Pressure scaling of dissolved silicon and its low-pressure floor

Premises and conventions

Solid silicon of unit activity is in equilibrium with an ideal gas at temperature T and total pressure P. The gas contains H₂, HCl, the five molecules SiH₄₋ₙClₙ with n = 0 to 4, and SiCl₂. The mole fractions are h for H₂, y for HCl, xₙ for SiH₄₋ₙClₙ and x_d for SiCl₂. "Dissolved silicon" means silicon held in gas molecules.

The temperature is 900 °C and the pressure is 20 Torr. The gas is hydrogen with an HCl mole fraction y = 0.02. Excess hydrogen means leading order in the mole fractions of all other gases, so that h = 1 in the numerical work.

The formation reactions and their constants are

Si(s) + n HCl + (2 − n) H₂ ⇌ SiH₄₋ₙClₙ, with constant Kₙ,
Si(s) + 2 HCl ⇌ SiCl₂ + H₂, with constant K_d.

A negative coefficient of H₂ on the left means that H₂ is a product. Constants are written with partial pressures, so Kₙ has the unit 1/atm and K_d is a pure number. Their values at the stated temperature are assumed parameters of a model system:

Constant | Molecule | Assumed value
K₀ | SiH₄ | 3 × 10⁻⁶ atm⁻¹
K₁ | SiH₃Cl | 0.005 atm⁻¹
K₂ | SiH₂Cl₂ | 3 atm⁻¹
K₃ | SiHCl₃ | 500 atm⁻¹
K₄ | SiCl₄ | 10000 atm⁻¹
K_d | SiCl₂ | 2

The feed is SiH₂Cl₂ in H₂, and the exhaust leaves in equilibrium with the solid. No chlorine enters the solid. Let ρ be the number of silicon atoms per chlorine atom in the exhaust. Each chlorine atom brings in 1/2 silicon atom and carries out ρ, so the deposited fraction of the silicon, the yield, is

η = 1 − 2ρ.

Pressures are first compared at the same y. The amount of SiH₂Cl₂ in the feed is then adjusted to the pressure, while its ratio Si/Cl stays 1/2. A later section holds the feed itself fixed.

An attempt that is wrong

The following argument is wrong, and so is its answer.

W1. Every silicon-bearing gas molecule takes one silicon atom from the solid. Its formation reduces the number of gas molecules by one. For SiH₂Cl₂, for example, two HCl molecules go in and one product molecule comes out. For SiCl₂, too, two HCl molecules go in and one product molecule comes out.

W2. By mass action, a reaction that removes one gas molecule gives a product mole fraction proportional to P at fixed y and h. All silicon-bearing mole fractions are therefore proportional to P.

W3. Let s be the sum of these mole fractions, and b the chlorine they hold, in atoms per gas molecule. From a reference pressure P₀,

s(P) = s(P₀) P/P₀,  b(P) = b(P₀) P/P₀,  ρ(P) = s(P)/[y + b(P)].

W4. As P → 0, s and b vanish while y stays fixed. Hence ρ → 0 and η → 1: a sufficiently low pressure deposits any desired fraction of the silicon.

For numbers, take P₀ = 760 Torr. Mass action at that pressure gives s(P₀) = 0.00770 and b(P₀) = 0.0225. Scaling to 20 Torr gives s = 2.03 × 10⁻⁴, ρ = 0.00984 and a yield of 98.0 percent. The same formulas promise a yield of 95 percent at 53.2 Torr.

Wrong answer: η = 98.0 percent at 20 Torr, rising to complete deposition as P → 0.

The symptom

Repeat the scaling from another reference pressure, 100 Torr, with the same T, y and h. The yield predicted at 20 Torr becomes 96.7 percent instead of 98.0 percent. The equilibrium constants together with P, y and h fix every silicon-bearing mole fraction, so one state cannot have two yields. The answer depends on where the calculation started.

Mass action shows which molecule is responsible. Insert the composition scaled from P₀ into the reaction quotients at pressure P. For each SiH₄₋ₙClₙ the quotient xₙ/(P yⁿ h²⁻ⁿ) returns Kₙ. For SiCl₂ the quotient is

x_d h/y² = K_d P/P₀ = 0.0526,

whereas equilibrium requires K_d = 2. A quotient below the constant means that the gas can still take up silicon as SiCl₂. The gas of the wrong attempt is not in equilibrium with the solid.

The faulty line

The fault is the last sentence of W1. The reaction "Si + 2 HCl → SiCl₂" is not balanced, because it loses two hydrogen atoms. They leave as H₂, so two gas molecules go in and two come out. The claim that the number of gas molecules falls by one holds for SiH₄₋ₙClₙ and fails for SiCl₂. Line W2 then applies a correct rule to a reaction that does not meet its condition.

The mended derivation

Step 1: the scaling. Partial pressures are mole fractions times P. For the molecules SiH₄₋ₙClₙ,

xₙ P = Kₙ (yP)ⁿ (hP)²⁻ⁿ, hence xₙ = Kₙ P yⁿ h²⁻ⁿ.

The exponents n and 2 − n add up to 2, and division by P leaves one factor P for every n. For SiCl₂,

x_d P = K_d (yP)²/(hP), hence x_d = K_d y²/h.

Here the pressure cancels. At fixed T, y and h, each xₙ is proportional to P and x_d is constant.

The list of molecules is part of this result. If SiCl were added through Si(s) + HCl ⇌ SiCl + ½ H₂, its mole fraction would vary as P^(−1/2) and grow without bound as P → 0. The limit P → 0 below is therefore a limit within the stated set of molecules.

Step 2: the ratio. Set h = 1 and define

aₙ = Kₙ yⁿ, A = Σ aₙ, B = Σ n aₙ, D = K_d y²,

with sums over n = 0 to 4. Each SiH₄₋ₙClₙ holds n chlorine atoms and SiCl₂ holds two. Dissolved silicon and total chlorine per gas molecule are

s = A P + D,
z = y + B P + 2D,

and therefore

ρ(P) = (A P + D)/(y + B P + 2D).

Step 3: the floor. As P → 0 the terms with A and B vanish:

ρ → D/(y + 2D) = K_d y/(1 + 2K_d y) ≡ ρ_min.

This limit is positive. For the SiH₂Cl₂ feed the yield tends to

η_max = 1 − 2ρ_min = 1/(1 + 2K_d y),

which is less than 1.

Step 4: the limit is a lower bound. Differentiate ρ at fixed y. The terms ABP cancel in the numerator:

dρ/dP = [A(y + 2D) − B D]/z² = Σ aₙ [y + (2 − n)D]/z².

The smallest bracket is the one for SiCl₄, y − 2D = y(1 − 2K_d y). If

2K_d y < 1,

every bracket is positive and ρ falls steadily as P is lowered. Then ρ > ρ_min at every positive pressure, and the yield rises towards η_max without reaching it. In the model 2K_d y = 0.0800, so the condition is met.

The bracket also shows why a condition is needed. SiCl₄ carries only 1/4 silicon atom per chlorine atom. When ρ_min exceeds 1/4, which is the same as 2K_d y > 1, adding SiCl₄ to the gas lowers its ratio Si/Cl.

The size of the error

The table compares the wrong scaling from P₀ = 760 Torr with the mended formulas, both at 20 Torr, 900 °C and y = 0.02.

Quantity | Wrong | Mended
Σ xₙ | 1.82 × 10⁻⁴ | 1.82 × 10⁻⁴
x_d | 2.11 × 10⁻⁵ | 8.00 × 10⁻⁴
s | 2.03 × 10⁻⁴ | 9.82 × 10⁻⁴
ρ | 0.00984 | 0.0443
η in percent | 98.0 | 91.1

The first row agrees because the scaling of SiH₄₋ₙClₙ was right. The whole error in s is the missing SiCl₂,

D(1 − P/P₀) = 7.79 × 10⁻⁴.

The wrong attempt overstates the yield by 6.9 percentage points. In terms of silicon that leaves undeposited, the true fraction is 4.50 times the predicted one.

At zero pressure the wrong attempt predicts complete deposition. The mended ratio tends to ρ_min = 0.0370, and the yield to η_max = 92.6 percent. The step from 20 Torr to the limit P → 0 thus gains 1.5 percentage points. The yield of 95 percent, promised at 53.2 Torr, lies above η_max and is reached at no pressure for this y.

The wrong scaling from P₀ = 760 Torr is compared with the mended formulas over a range of pressures, at 900 °C and with y = 0.02 held fixed. The two yields agree at P₀ and separate as the pressure falls: the wrong one climbs towards complete deposition, while the mended one levels off below η_max.

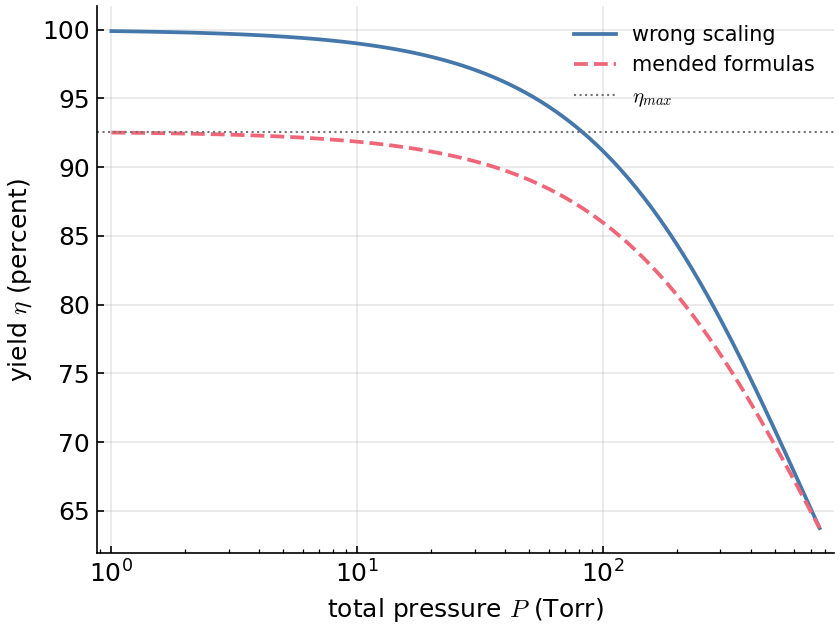

The pressure at which SiCl₂ holds as much silicon as all SiH₄₋ₙClₙ together follows from A P* = D:

P* = D/A = 88.1 Torr.

The setting lies below P*. At 20 Torr, SiCl₂ holds 81.5 percent of the dissolved silicon, and this part does not respond to pressure at fixed y.

The same floor with the feed held fixed

Now keep the SiH₂Cl₂ content of the feed constant while P changes. To leading order in excess hydrogen the number of gas molecules is that of H₂, so the total chlorine z per gas molecule is constant. The HCl fraction y then adjusts itself. Take z from the state at 20 Torr above: z = 0.0221, which corresponds to a SiH₂Cl₂ mole fraction z/2 = 0.0111 in the feed.

As P → 0 the term B P vanishes, since y cannot exceed z. The limiting HCl fraction y₀ satisfies

y₀ + 2K_d y₀² = z, so y₀ = [√(1 + 8K_d z) − 1]/(4K_d) = 0.0205.

The floor has the same form as before, with y₀ in place of y:

ρ → K_d y₀/(1 + 2K_d y₀) = 0.0378.

To see that it is again a lower bound, let C = Σ n² aₙ. Differentiating the chlorine balance at constant z gives

dy/dP = −B y/(y + C P + 4D),

so y does not fall when the pressure is lowered. With this, the dissolved silicon obeys

ds/dP = {Σ aₙ [y + 2(2 − n)D] + P(AC − B²)}/(y + C P + 4D).

The second term in the numerator is not negative, because

AC − B² = Σ (n − m)² aₘ aₙ,

summed over all pairs m < n. The smallest bracket in the first term is y − 4D = y(1 − 4K_d y). Since y ≤ y₀ at every pressure, 4K_d y₀ < 1 makes ds/dP positive throughout. The model has 4K_d y₀ = 0.164 and meets this condition.

With z constant, ρ = s/z falls together with s. Lowering the pressure from 20 Torr towards zero at constant feed raises the yield from 91.1 percent towards 92.4 percent. The ceiling stays below complete deposition because SiCl₂ and H₂ together replace two HCl molecules, and lowering the pressure does not shift that equilibrium.